\section*{Nitrogen pressure beneath oxide growing on silicon nitride}

When silicon nitride oxidises, oxygen must travel in through the oxide and nitrogen must travel out. Both journeys need a driving force. This guide derives the nitrogen pressure that the outward journey demands at the buried interface, and the condition under which the gas pressure there exceeds that of the surroundings. At each \emph{Predict} prompt, write down your answer before you read on.

\subsection*{Premises and conventions}

The subscripts O and N denote the molecules $\mathrm{O_2}$ and $\mathrm{N_2}$. A flat oxide film of thickness $L$ covers the nitride. The coordinate $x$ runs from $x=0$ at the outer surface to $x=L$ at the oxide--nitride interface. The subscript $0$ marks the outer surface, and the subscript $i$ marks the interface. The derivation rests on these premises:

\begin{enumerate}
\item Oxidation takes place at the plane $x=L$. All nitrogen of the consumed nitride is released as $\mathrm{N_2}$, the solid product is $\mathrm{SiO_2}$, and no other gas forms.
\item Oxygen and nitrogen cross the oxide as intact dissolved molecules. They do not react inside the oxide, and neither enters the nitride.
\item Each gas obeys Henry's law, $c_j=S_jp_j$, where $c_j$ is the molar concentration in the oxide. Each diffuses down its own concentration gradient with diffusivity $D_j$. The constants $S_j$ and $D_j$ are uniform in the film and independent of pressure and composition.
\item The outer surface is in equilibrium with an ideal gas mixture of partial pressures $p_{O,0}>0$ and $p_{N,0}\ge 0$. The temperature is uniform.
\item The film is quasi-steady: at each thickness, changes in the amount of dissolved gas, including those due to the motion of the film boundaries, are left out of the balances.
\end{enumerate}

Inside the solid, $p_j(x)$ is defined as $c_j(x)/S_j$. It is the partial pressure of a gas that would be in equilibrium with the dissolved molecules at $x$. A small cavity on the oxide side of the interface, in exchange equilibrium with the oxide around it and too small to alter the fluxes, therefore contains gas at the total pressure $p_{O,i}+p_{N,i}$.

\subsection*{Step 1: count the molecules}

\emph{Predict: for every three oxygen molecules consumed, how many nitrogen molecules must leave?}

One formula unit of $\mathrm{Si_3N_4}$ contains three silicon atoms and four nitrogen atoms. The silicon forms three units of $\mathrm{SiO_2}$, which need six oxygen atoms, or three $\mathrm{O_2}$ molecules. The nitrogen forms two $\mathrm{N_2}$ molecules. Hence
\begin{equation}
\mathrm{Si_3N_4+3\,O_2\longrightarrow 3\,SiO_2+2\,N_2}.
\label{eq:reaction}
\end{equation}

Let $J_O$ be the molar flux of oxygen towards the interface and $J_N$ the molar flux of nitrogen away from it, so that both are positive during oxidation. Neither gas enters the nitride, and storage is left out. The interface therefore consumes all arriving oxygen, and all released nitrogen leaves through the oxide. Equation~\eqref{eq:reaction} then gives
\begin{equation}
J_N=\frac{2}{3}J_O .
\label{eq:stoich}
\end{equation}

The answer is two. The factor $2/3$ is a ratio of molecules, as the fluxes are molecular fluxes.

\subsection*{Step 2: turn fluxes into pressure differences}

\emph{Predict: what shape does the oxygen pressure profile have across the film?}

Fick's first law with Henry's law gives, for oxygen moving towards larger $x$,
\begin{equation}
J_O=-D_O\frac{dc_O}{dx}=-D_OS_O\frac{dp_O}{dx}.
\label{eq:fick}
\end{equation}
Without storage or reaction inside the film, $J_O$ has the same value at every $x$. Since $D_OS_O$ is constant, so is the slope $dp_O/dx$, and the profile is a straight line. Define the permeability of each gas as
\begin{equation}
\Pi_j=D_jS_j .
\label{eq:perm}
\end{equation}
Integrating \eqref{eq:fick} from $0$ to $L$ gives
\begin{equation}
J_OL=-\Pi_O\int_0^L\frac{dp_O}{dx}\,dx
=\Pi_O\left(p_{O,0}-p_{O,i}\right).
\label{eq:oxygen}
\end{equation}

Now treat nitrogen. Its flux $J_N$ is counted positive towards smaller $x$, so Fick's law reads $J_N=+\Pi_N\,dp_N/dx$. The same integration yields
\begin{equation}
J_NL=\Pi_N\left(p_{N,i}-p_{N,0}\right).
\label{eq:nitrogen}
\end{equation}

The order of the two pressures is reversed between \eqref{eq:oxygen} and \eqref{eq:nitrogen}. Oxygen moves inward because its pressure is higher outside; nitrogen moves outward because its pressure is higher at the interface.

\subsection*{Step 3: join the two journeys}

\emph{Predict: if the film becomes thicker while both interface oxygen pressure and outer pressures are held fixed, does the interface nitrogen pressure change?}

Insert \eqref{eq:oxygen} and \eqref{eq:nitrogen} into \eqref{eq:stoich}:
\begin{equation}
\frac{\Pi_N}{L}\left(p_{N,i}-p_{N,0}\right)
=\frac{2}{3}\,\frac{\Pi_O}{L}\left(p_{O,0}-p_{O,i}\right).
\label{eq:joined}
\end{equation}
The thickness is common to both sides and cancels. Dividing by $\Pi_N$ gives
\begin{equation}
\boxed{\;p_{N,i}=p_{N,0}+\frac{2}{3}\,\frac{\Pi_O}{\Pi_N}
\left(p_{O,0}-p_{O,i}\right)\;}
\label{eq:main}
\end{equation}

At fixed end pressures of oxygen, the nitrogen pressure does not change with thickness. A thicker film slows the supply of oxygen and the escape of nitrogen by the same factor. Thickness can act through $p_{O,i}$, which Step 5 determines.

It is useful to name the dimensionless group
\begin{equation}
r=\frac{2\,\Pi_O}{3\,\Pi_N},
\qquad
p_{N,i}-p_{N,0}=r\left(p_{O,0}-p_{O,i}\right).
\label{eq:r}
\end{equation}
Thus $r$ is the rise in nitrogen pressure per unit drop in oxygen pressure.

\subsection*{Step 4: compare total pressures}

The rise in nitrogen pressure is accompanied by a fall in oxygen pressure. A cavity at the interface holds both gases, so its total pressure depends on the competition between these two changes.

\emph{Predict: at what value of $r$ do they cancel?}

Write the total pressures as $p_{t,0}=p_{O,0}+p_{N,0}$ and $p_{t,i}=p_{O,i}+p_{N,i}$. Subtract the first from the second and use \eqref{eq:r}:
\begin{align}
p_{t,i}-p_{t,0}
&=\left(p_{N,i}-p_{N,0}\right)-\left(p_{O,0}-p_{O,i}\right)\nonumber\\
&=(r-1)\left(p_{O,0}-p_{O,i}\right).
\label{eq:excess}
\end{align}
During oxidation $J_O>0$, and \eqref{eq:oxygen} then requires $p_{O,0}>p_{O,i}$. The sign of the excess is therefore the sign of $r-1$:
\begin{equation}
p_{t,i}>p_{t,0}
\quad\Longleftrightarrow\quad
r>1
\quad\Longleftrightarrow\quad
\Pi_N<\frac{2}{3}\,\Pi_O .
\label{eq:criterion}
\end{equation}

The changes cancel at $r=1$. Equal permeabilities give $r=2/3$ and a total pressure at the interface below ambient, because three molecules arrive for every two that leave. Nitrogen must be less permeable than oxygen by more than this stoichiometric factor before the total pressure rises.

Criterion \eqref{eq:criterion} contains neither $p_{N,0}$ nor $p_{O,i}$. Under the stated premises it holds in pure oxygen and in oxygen--nitrogen mixtures, whether or not the oxygen pressure at the interface is small.

\emph{Predict: when $r>1$, where in the oxide is the total equilibrium pressure highest?}

Apply the integrations of Step 2 from $0$ to an interior point $x$ instead of to $L$. The same algebra gives
\begin{equation}
p_t(x)=p_{t,0}+(r-1)\left(p_{O,0}-p_{O,i}\right)\frac{x}{L}.
\label{eq:profile}
\end{equation}
For $r>1$ this rises linearly with $x$, so the maximum lies at the interface.

\subsection*{Step 5: find the oxygen pressure at the interface}

Equation \eqref{eq:main} still contains the unknown $p_{O,i}$. One further premise closes the problem: the interface reaction is irreversible and of first order in oxygen, with a constant $k>0$ that does not depend on the nitrogen pressure,
\begin{equation}
J_O=k\,p_{O,i}.
\label{eq:kinetics}
\end{equation}

\emph{Predict: which process limits $J_O$ in a very thin film, and what does that imply for $p_{O,i}$?}

Equate \eqref{eq:kinetics} with the flux from \eqref{eq:oxygen}:
\begin{equation}
k\,p_{O,i}=\frac{\Pi_O}{L}\left(p_{O,0}-p_{O,i}\right).
\label{eq:match}
\end{equation}
Multiply by $L/k$ and introduce the length $\ell=\Pi_O/k$. This gives $L\,p_{O,i}=\ell\,(p_{O,0}-p_{O,i})$, and collecting the terms in $p_{O,i}$ yields
\begin{equation}
p_{O,i}=p_{O,0}\,\frac{\ell}{L+\ell},
\qquad
p_{O,0}-p_{O,i}=p_{O,0}\,\frac{L}{L+\ell}.
\label{eq:pOi}
\end{equation}
For $L\ll\ell$ the interface pressure approaches $p_{O,0}$, and the flux approaches $k\,p_{O,0}$: the reaction limits it. For $L\gg\ell$ the interface pressure tends to zero, and the flux approaches $\Pi_Op_{O,0}/L$: permeation limits it.

Substitution into \eqref{eq:r} and \eqref{eq:excess} gives
\begin{align}
p_{N,i}&=p_{N,0}+r\,p_{O,0}\,\frac{L}{L+\ell},
\label{eq:pNL}\\
p_{t,i}-p_{t,0}&=(r-1)\,p_{O,0}\,\frac{L}{L+\ell}.
\label{eq:excessL}
\end{align}

\emph{Predict: does the nitrogen pressure grow without bound as the oxide thickens?}

Differentiate \eqref{eq:pNL} at fixed $r$, $\ell$ and outer pressures:
\begin{equation}
\frac{dp_{N,i}}{dL}=r\,p_{O,0}\,\frac{\ell}{(L+\ell)^2}>0 .
\label{eq:slope}
\end{equation}
The pressure increases with thickness, but $L/(L+\ell)$ tends to $1$. The limit is
\begin{equation}
\lim_{L\to\infty}p_{N,i}=p_{N,0}+r\,p_{O,0}
=p_{N,0}+\frac{2}{3}\,\frac{\Pi_O}{\Pi_N}\,p_{O,0}.
\label{eq:limit}
\end{equation}
Half of the total rise has been reached at $L=\ell$, where $L/(L+\ell)=1/2$.

In pure oxygen, $p_{N,0}=0$ and $p_{t,0}=p_{O,0}$. The limiting nitrogen pressure is then $r\,p_{t,0}$, which exceeds ambient when $\Pi_N<(2/3)\Pi_O$. This is the same inequality as \eqref{eq:criterion}, since no oxygen pressure remains at the interface in this limit.

\subsection*{Step 6: separate two questions}

At finite thickness, ``Does the total pressure exceed ambient?'' differs from ``Does the nitrogen pressure by itself exceed ambient?''

\emph{Predict: which of the two thresholds is harder to reach?}

The second question asks whether $p_{N,i}>p_{t,0}=p_{O,0}+p_{N,0}$. Use \eqref{eq:pNL}, cancel $p_{N,0}$, and divide by $p_{O,0}$:
\begin{equation}
r\,\frac{L}{L+\ell}>1
\quad\Longleftrightarrow\quad
(r-1)L>\ell .
\label{eq:alone}
\end{equation}
For $r\le 1$ no positive thickness satisfies this. For $r>1$ it requires
\begin{equation}
L>L^*=\frac{\ell}{r-1}.
\label{eq:Lstar}
\end{equation}
The nitrogen threshold is harder to reach. With $r>1$, the total pressure exceeds ambient at every $L>0$, whereas nitrogen alone does so beyond $L^*$. Between $0$ and $L^*$ the remaining oxygen supplies the difference.

\subsection*{Numerical illustration: CVD silicon nitride in air}

Consider a flat layer of CVD $\mathrm{Si_3N_4}$ at 1400~$^\circ$C, covered by 1000~nm of oxide. Air is represented by a dry oxygen--nitrogen mixture at a total pressure of 100~kPa with an oxygen mole fraction of 0.21. Two model parameters at this temperature are assumed: a permeability ratio $\Pi_O/\Pi_N=10$ and a length $\ell=100$~nm. The resulting pressures belong to this model. Temperature enters them through these two parameters, since it does not appear explicitly in \eqref{eq:pNL}.

\emph{Predict: will the interface be above or below ambient pressure?}

The outer partial pressures are
\begin{equation}
p_{O,0}=21\ \mathrm{kPa},
\qquad
p_{N,0}=79\ \mathrm{kPa}.
\end{equation}
The permeability ratio gives $r=6.67$. This is greater than $1$, so \eqref{eq:criterion} predicts a total pressure above ambient. From \eqref{eq:pOi}, the oxygen pressure at the interface is
\begin{equation}
p_{O,i}=1.91\ \mathrm{kPa},
\end{equation}
and the oxygen drop across the film is 19.1~kPa. Equation~\eqref{eq:main} multiplies this drop by $r$ and adds the nitrogen pressure of the air:
\begin{equation}
p_{N,i}=206\ \mathrm{kPa}.
\end{equation}
The total pressure in a cavity at the interface, and its excess over ambient, are
\begin{equation}
p_{t,i}=208\ \mathrm{kPa},
\qquad
p_{t,i}-p_{t,0}=108\ \mathrm{kPa}.
\end{equation}
Nitrogen alone exceeds the ambient pressure once the oxide is thicker than $L^*=17.6$~nm, a threshold that the chosen film has passed. With further thickening at the same parameters, the nitrogen pressure approaches the limit \eqref{eq:limit}, here 219~kPa.

The pressure at the interface, in total and for each gas, is plotted against the oxide thickness $L$ for air at 100~kPa with an oxygen mole fraction of 0.21, with $\Pi_O/\Pi_N=10$ and $\ell=100$~nm held fixed. The total lies above ambient at every thickness shown, whereas the nitrogen curve crosses the ambient line only at $L^*$. In thick films the oxygen pressure falls towards zero, and the nitrogen and total curves level off together.

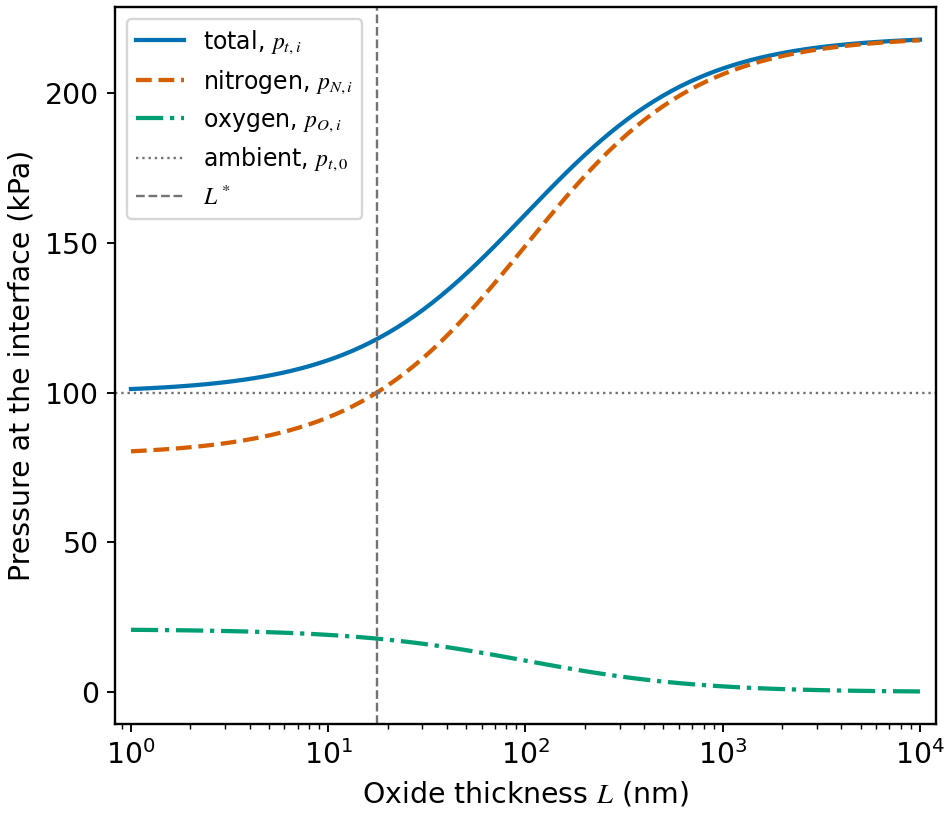

